# Local moment approach: symmetry restoration and the Kondo scale of a symmetric dot

In the local moment approach (LMA) to the symmetric Anderson model, one condition at the Fermi level fixes the height of the Kondo resonance and its energy scale. At strong coupling, two readings of the spectral function then determine the level width and the Coulomb repulsion.

## Model and premises

A GaAs quantum dot at the centre of its Kondo valley is modelled by a single level with repulsion $U>0$:

$$H=\sum_{k\sigma}\epsilon_k c^\dagger_{k\sigma}c_{k\sigma}-\frac U2\sum_\sigma n_\sigma+Un_\uparrow n_\downarrow+\sum_{k\sigma}\left(V_k d^\dagger_\sigma c_{k\sigma}+\text{h.c.}\right),\qquad n_\sigma=d^\dagger_\sigma d_\sigma .$$

Temperature and magnetic field are zero, $\hbar=1$, and energies are measured from the Fermi level. The lead band is flat and infinitely wide, so $\Delta=\pi\sum_k|V_k|^2\delta(\omega-\epsilon_k)$ is constant. Propagators are retarded, $\sigma=\pm1$ stands for $\uparrow,\downarrow$, and $\theta$ is the step function. The spectral function per spin is $A=-\operatorname{Im}G/\pi$, where $G$ is the dot propagator.

**Premise 1: broken-symmetry propagators.** The Hartree shift $U/2$ cancels the level energy, and a moment $|\mu|$ displaces the two spin levels by $\mp x$, with $x=U|\mu|/2$:

$$\mathcal G_\sigma(\omega)=\frac1{\omega+\sigma x+i\Delta},\qquad D_\sigma(\omega)=\frac{\Delta/\pi}{(\omega+\sigma x)^2+\Delta^2}.$$

The densities $D_\sigma$, filled up to the Fermi level, carry the moment $m=(2/\pi)\arctan(x/\Delta)$. The parameter $|\mu|$ is left free, subject to $|\mu|>m$.

**Premise 2: two self-energies.** Both signs of the moment have equal weight, so

$$G=\tfrac12(G_\uparrow+G_\downarrow),\qquad G_\sigma(\omega)=\frac1{\omega+\sigma x+i\Delta-\Sigma_\sigma(\omega)}.\tag{1}$$

Particle–hole symmetry requires $\Sigma_\downarrow(\omega)=-\Sigma_\uparrow(-\omega)^*$, which makes $A$ even.

**Premise 3: spin-flip ladder.** The transverse spin propagator is $\Pi=\Pi_0/(1-U\Pi_0)$, with the bubble

$$\Pi_0(\omega)=\iint d\epsilon\,d\epsilon'\,D_\uparrow(\epsilon)D_\downarrow(\epsilon')\,\frac{\theta(-\epsilon)-\theta(-\epsilon')}{\epsilon'-\epsilon-\omega-i0}.\tag{2}$$

Its spectrum $S=|\operatorname{Im}\Pi|/\pi$ determines the self-energy:

$$\Sigma_\uparrow(\omega)=U^2\iint d\nu\,d\epsilon\,\frac{S(\nu)\,D_\downarrow(\epsilon)\,\theta(-\nu\epsilon)}{\omega+\nu-\epsilon+i0}.\tag{3}$$

**Premise 4: pole form.** For $U\gg\Delta$, $S(\nu)$ is replaced by $\delta(\nu-\omega_m)$ and $x$ by $U/2$, the limits derived below for the low-frequency ladder. The spin-flip energy $\omega_m>0$ takes the place of $|\mu|$ as the free parameter and is called the Kondo scale.

## Results

**Symmetry restoration (premises 1–3).** Define a single self-energy $\Sigma$ by $G=1/(\omega+i\Delta-\Sigma)$. The Fermi-liquid condition $\operatorname{Im}\Sigma(0)=0$ is equivalent to

$$\operatorname{Re}\Sigma_\uparrow(0)=\tfrac12U|\mu| .\tag{4}$$

The LMA imposes this condition, and it gives

$$A(0)=\frac1{\pi\Delta}.\tag{5}$$

**Kondo scale (premises 1–4).** For $U/\Delta\to\infty$, condition (4) becomes

$$\frac{4\Delta}{\pi}\ln\frac{\lambda}{\omega_m}=\frac U2,\qquad\text{so that}\qquad \omega_m=\lambda\,e^{-\pi U/8\Delta},\qquad\lambda=\frac U{2e},\tag{6}$$

where $e$ is the base of the natural logarithm.

**Line shape (premises 1–4).** In the same limit, at fixed $y=\omega/\omega_m\ge0$,

$$\pi\Delta A=F(y)=\frac12\left[\frac1{1+L_+^2}+\frac{B}{B^2+L_-^2}\right],\qquad L_\pm=\frac4\pi\ln|1\pm y|,\tag{7}$$

with $B=1$ for $y<1$ and $B=5$ for $y>1$. For $\ln y\gg5\pi/4$ the tail is

$$\pi\Delta A\simeq\frac{3\pi^2}{16\ln^2(\omega/\omega_m)}.\tag{8}$$

## The inverse problem

The following readings of the dot's spectral function are made for the exercise and rounded as data are. They are taken to obey (5)–(7). Their errors are independent standard deviations, and the energies carry no error.

| Reading $i$ | $\omega_i$ (meV) | $A_i$ (1/meV) | Error (1/meV) |
|---|---|---|---|
| 0 | 0 | 1.68 | 0.03 |
| 1 | 0.010 | 0.220 | 0.004 |
| 2 | 0.025 | 0.151 | 0.003 |

The unknowns are $\Delta$, $\omega_m$ and $U$, with their errors. Readings 0 and 1 are used to infer them, and reading 2 is kept to test the line shape.

## Proofs

### Symmetry restoration

At $\omega=0$ the denominator in (3) vanishes for $\nu=\epsilon$, whereas the step function requires $\nu$ and $\epsilon$ to have opposite signs. Hence $\Sigma_\uparrow(0)$ is real. With $r=\Sigma_\uparrow(0)-x$, equation (1) gives

$$G(0)=\frac12\left[\frac1{i\Delta-r}+\frac1{i\Delta+r}\right]=\frac{-i\Delta}{\Delta^2+r^2}.$$

It follows that

$$\Sigma(0)=i\Delta-\frac1{G(0)}=-\frac{ir^2}{\Delta},\qquad \pi\Delta A(0)=\frac{\Delta^2}{\Delta^2+r^2}.$$

The condition $\operatorname{Im}\Sigma(0)=0$ is therefore equivalent to $r=0$, which is (4), and (5) follows. At $r=0$ one also has $G_\uparrow(0)=G_\downarrow(0)$: the spin symmetry broken in premise 1 is restored at the Fermi level.

### The pole of the ladder

In each of the two terms of (2), one integral runs over all energies and is the Hilbert transform of a Lorentzian. This leaves

$$\Pi_0(\omega)=\int_{-\infty}^0d\epsilon\left[\frac{D_\uparrow(\epsilon)}{x-\epsilon-\omega-i\Delta}-\frac{D_\downarrow(\epsilon)}{x+\epsilon-\omega-i\Delta}\right].$$

The integrand is rational in $\epsilon$. Integrating it and its $\omega$ derivative at $\omega=0$ gives

$$\Pi_0(0)=\frac m{2x},\qquad p\equiv\Pi_0'(0)=\frac m{4x^2}+\frac{\Delta}{2\pi x\,(x-i\Delta)^2}.$$

Since $U\Pi_0(0)=m/|\mu|$, linearising the denominator of the ladder yields

$$\Pi(\omega)\simeq\frac{\Pi_0(0)}{Up}\,\frac1{\omega_*-\omega},\qquad\omega_*=\frac{1-m/|\mu|}{Up}.$$

The mean-field value $|\mu|=m$ would put the pole at zero energy. For $|\mu|>m$ it lies below the real axis, because $\operatorname{Im}p=\Delta^2/[\pi(x^2+\Delta^2)^2]$ is positive.

Now let $U/\Delta\to\infty$ with $|\mu|\to1$. Then $m\to1$, $U\Pi_0(0)\to1$ and $U^2p\to1$. The weight of the pole tends to one, and the ratio of its width to its position tends to zero. The resonance thus becomes a line of unit weight at $\omega_m=\operatorname{Re}\omega_*\simeq U(|\mu|-m)$, which is the form adopted in premise 4.

### The Kondo scale

With the pole form, (3) reduces to

$$\Sigma_\uparrow(\omega)=U^2g(\omega+\omega_m),\qquad g(w)=\int_{-\infty}^0\frac{D_\downarrow(\epsilon)\,d\epsilon}{w-\epsilon+i0}.$$

For $w>0$, $g$ falls monotonically from infinity to zero, so (4) has a single root $\omega_m$. To evaluate $g$, put $\xi=x-\epsilon$ and $b=x-w$, and use

$$\frac1{(\xi^2+\Delta^2)(\xi-b)}=\frac1{b^2+\Delta^2}\left[\frac1{\xi-b}-\frac{\xi+b}{\xi^2+\Delta^2}\right].$$

Integration over $\xi>x$ gives

$$g(w)=D_\downarrow(w)\left[\ln\frac{\sqrt{x^2+\Delta^2}}{|w|}-\frac{x-w}{\Delta}\arctan\frac\Delta x-i\pi\theta(-w)\right].$$

For $\Delta,|w|\ll x=U/2$, the factor $U^2D_\downarrow(w)$ tends to $4\Delta/\pi$ and the arctangent term tends to one. Therefore

$$\Sigma_\uparrow(\omega)\simeq\frac{4\Delta}\pi\ln\frac{U}{2e\,|\omega+\omega_m|}-4i\Delta\,\theta(-\omega-\omega_m).\tag{9}$$

Setting $\omega=0$ and equating the result to $U/2$ proves (6).

The prefactor $\lambda$ depends on premise 4. If the pole has weight $Z$ and $x=U|\mu|/2$ is kept, the same steps give

$$\ln\frac{x}{e\,\omega_m}=\frac{\pi U}{8\Delta}\,\frac{|\mu|^3}{Z}.$$

A correction $|\mu|^3/Z=1+\beta\Delta/U$ with constant $\beta$ thus multiplies $\lambda$ by $e^{-\pi\beta/8}$ in the strong-coupling limit. It leaves the exponent $\pi U/8\Delta$ unchanged.

### Line shape and tails

Subtracting (6) from (9) eliminates $\lambda$:

$$\Sigma_\uparrow(\omega)-x=-\Delta L_+-4i\Delta\,\theta(-1-y).$$

At fixed $y$, the ratio $\omega/\Delta=y\,\omega_m/\Delta$ vanishes as $U/\Delta\to\infty$. For $y\ge0$, equation (1) and particle–hole symmetry then give

$$\Delta G_\uparrow=\frac1{L_++i},\qquad\Delta G_\downarrow=\frac1{-L_-+iB}.$$

The average of the imaginary parts, with its sign reversed, is (7). For $L_-\gg5$ both logarithms approach $(4/\pi)\ln y$, and

$$F\simeq\frac12\,\frac{1+5}{(4/\pi)^2\ln^2y}=\frac{3\pi^2}{16\ln^2y},$$

which is (8).

## Solution of the inverse problem

**Level width.** By (5), $\Delta=1/(\pi A_0)$, which is 0.189 meV.

**Kondo scale.** By (5) and (7), $y_1=\omega_1/\omega_m$ solves $F(y_1)=A_1/A_0$, and this ratio is 0.131. On $0\le y\le2$ the first term of (7) alone keeps $F$ at or above

$$\frac1{2\,[1+(4/\pi)^2\ln^23]},$$

which equals 0.169 and exceeds the ratio. For $y>2$ both logarithms are positive and increasing, so $F$ decreases strictly to zero. The root is therefore unique. It is $y_1$ = 8.88, and $\omega_m=\omega_1/y_1$ = 0.00113 meV.

At this root $L_-$ = 2.63, which is below 5, so the condition for (8) is not met. Inverting (8) in place of (7) would give $y_1$ = 42.9 and a scale too small by a factor of 4.8.

**Repulsion.** With $u=\pi U/8\Delta$, equation (6) reads

$$u\,e^{-u}=q,\qquad q=\frac{\pi e\,\omega_m}{4\Delta}.$$

The left side has its maximum $1/e$ at $u=1$. The data give $q$ = 0.0127, below this maximum, so there is one root on each side of $u=1$. The premise $U\gg\Delta$ selects the larger one, $u$ = 6.19. Hence $U=8\Delta u/\pi$ = 2.99 meV. The ratios that the limit treats as large and as small are $U/\Delta$ = 15.8 and $\omega_2/\Delta$ = 0.13.

## Propagation of errors

Let $a_i=\delta\ln A_i$ be small changes of the readings. Their standard deviations $s_i$ are the relative errors: 1.8 %, 1.8 % and 2.0 % for $i=0,1,2$. All relations below are of first order in the $a_i$.

For $y>2$ the logarithmic slope of (7) is

$$\kappa(y)=-\frac{d\ln F}{d\ln y}=\frac{4y}{\pi F}\left[\frac{L_+}{(y+1)(1+L_+^2)^2}+\frac{5L_-}{(y-1)(25+L_-^2)^2}\right].$$

At reading 1 it is $\kappa_1$ = 0.424. Varying (5) and $F(y_1)=A_1/A_0$, with $\delta\ln y_1=-\delta\ln\omega_m$, gives

$$\delta\ln\Delta=-a_0,\qquad\delta\ln\omega_m=\frac{a_1-a_0}{\kappa_1}.\tag{10}$$

The error of the ratio is amplified by $1/\kappa_1$ = 2.36. In the range of (8), $\kappa\simeq2/\ln y$, so the amplification grows as $\tfrac12\ln y$ for readings far out in the tail.

Varying the logarithm of (6), with $\lambda$ proportional to $U$, gives

$$\delta\ln\omega_m=u\,\delta\ln\Delta-(u-1)\,\delta\ln U .$$

The errors of $\Delta$ and $\omega_m$ are correlated, since both contain $a_0$. Inserting (10) expresses the change of $U$ through independent quantities:

$$\delta\ln U=-\gamma_0a_0-\gamma_1a_1,\qquad\gamma_0=\frac{u-1/\kappa_1}{u-1},\qquad\gamma_1=\frac1{\kappa_1(u-1)}.$$

Here $\gamma_0$ = 0.738 and $\gamma_1$ = 0.455. Adding the independent contributions in quadrature gives the model's parameters with their errors:

| Parameter | Value (meV) | Relative error | Relative error (%) |
|---|---|---|---|
| $\Delta$ | 0.189 ± 0.003 | $s_0$ | 1.8 |
| $\omega_m$ | 0.00113 ± 0.00007 | $\sqrt{s_0^2+s_1^2}/\kappa_1$ | 6.0 |
| $U$ | 2.99 ± 0.05 | $\sqrt{\gamma_0^2s_0^2+\gamma_1^2s_1^2}$ | 1.6 |

The relative error of $U$ is smaller than that of $\omega_m$, whose contribution is divided by $u-1$. A common calibration error $a_0=a_1=a$ leaves $\omega_m$ unchanged and shifts $\ln U$ by $-ua/(u-1)$.

**Test with reading 2.** The predicted value is $\hat A_2=A_0F(\omega_2/\omega_m)$ = 0.154 per meV. The slope there is $\kappa_2$ = 0.359. With $\rho=\kappa_2/\kappa_1$, equation (10) gives

$$\delta\ln\hat A_2=a_0+\kappa_2\,\delta\ln\omega_m=(1-\rho)\,a_0+\rho\,a_1 .$$

The residual $\ln(A_2/\hat A_2)$ therefore has the variance $s_2^2+(1-\rho)^2s_0^2+\rho^2s_1^2$. The residual is −0.020 and its standard deviation is 0.025, so reading 2 agrees with (7) within one standard deviation.

Could the tail (8) stand in for the full line shape (7) at the energies of the readings? The figure shows both for $y\ge2$, with readings 1 and 2 scaled by $\Delta$ = 0.189 meV and $\omega_m$ = 0.00113 meV. Reading 1 lies on (7) by construction and reading 2 falls close to it, whereas the tail passes well above both and approaches (7) only slowly: it reaches the level $A_1/A_0$ at $y$ = 42.9 instead of 8.88.

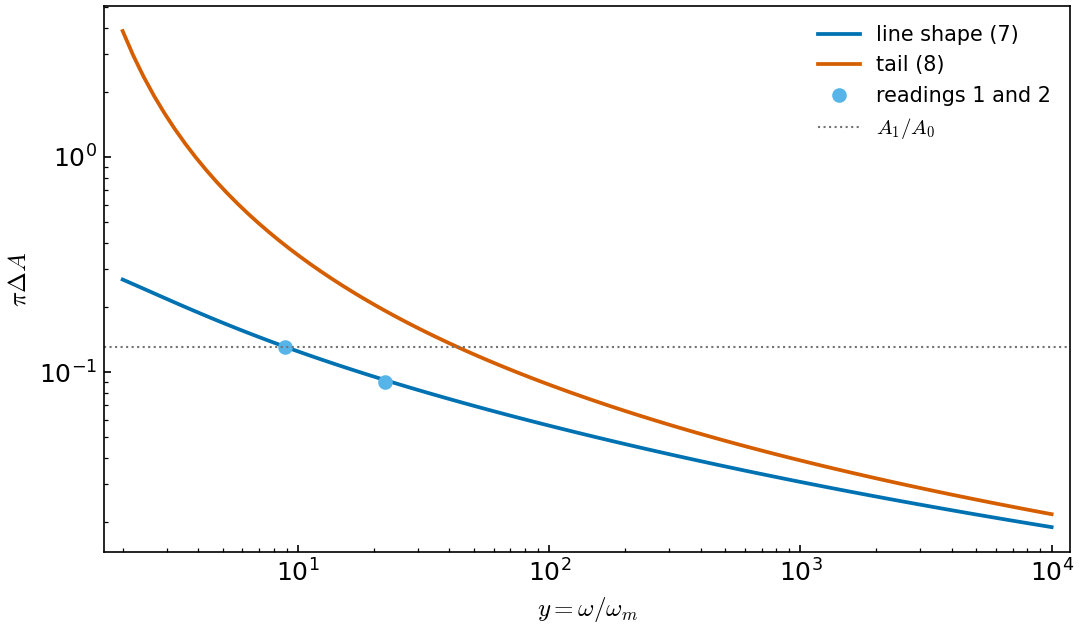

**Dependence on the prefactor.** Equations (5) and (7) do not contain $\lambda$, so the inferred $\Delta$ and $\omega_m$ are independent of it. Replacing $\lambda$ by $f\lambda$ changes the equation for $u$ to $ue^{-u}=q/f$, and for $f$ near one

$$\delta\ln U=\frac{\ln f}{u-1}.$$

Solving the full equation for $f=1/2$ and $f=2$ gives $U$ = 2.58 meV and 3.38 meV. Both shifts exceed five standard deviations of the tabulated value. The tabulated $U$ and its error are thus those of the pole form, with $\lambda=U/2e$.